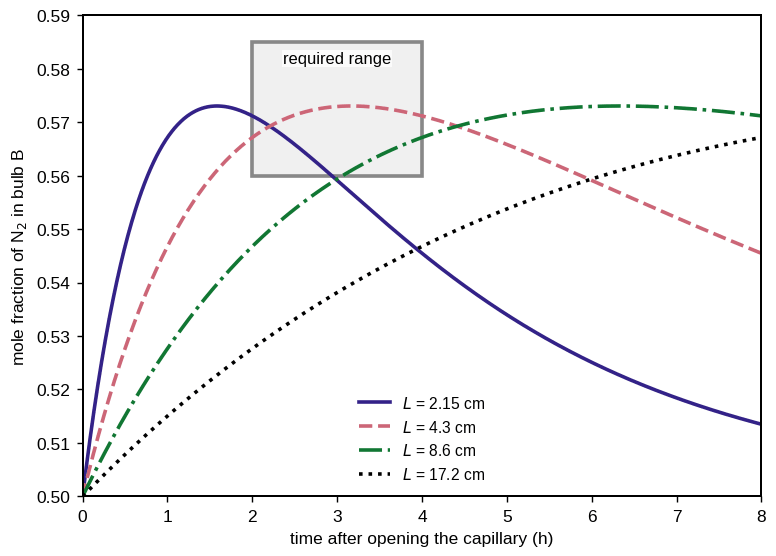

Bulb A starts with equal parts of N₂ and CO₂, bulb B with equal parts of H₂ and N₂. The curves are calculated for 760 Torr and 308 K, with rough diffusion coefficients. Suppose you need bulb B to stay within the grey box for the whole interval from 2 to 4 h. Find the one curve that does so from the left edge to the right.

Now compare the three peaks. Each doubling of the capillary length $L$ doubles the time to the peak but leaves its height alone. Length only sets the pace.

**Prediction: fill both bulbs to 380 Torr instead, with everything else unchanged.** Diffusion coefficients in a gas vary as $1/p$, so all of them double. The gas is half as dense, so the molar fluxes stay the same, but each bulb holds half as many moles. Its composition therefore changes twice as fast. The ratios of the coefficients are unchanged, and so is the peak height.

Every curve should shrink to half its width in time. The 17.2 cm capillary will then follow the present green curve, which enters the box only about halfway across: too late. The 8.6 cm capillary will follow the curve you picked, so it is the one to install. For other moderate pressures, keep the product $pL$ fixed.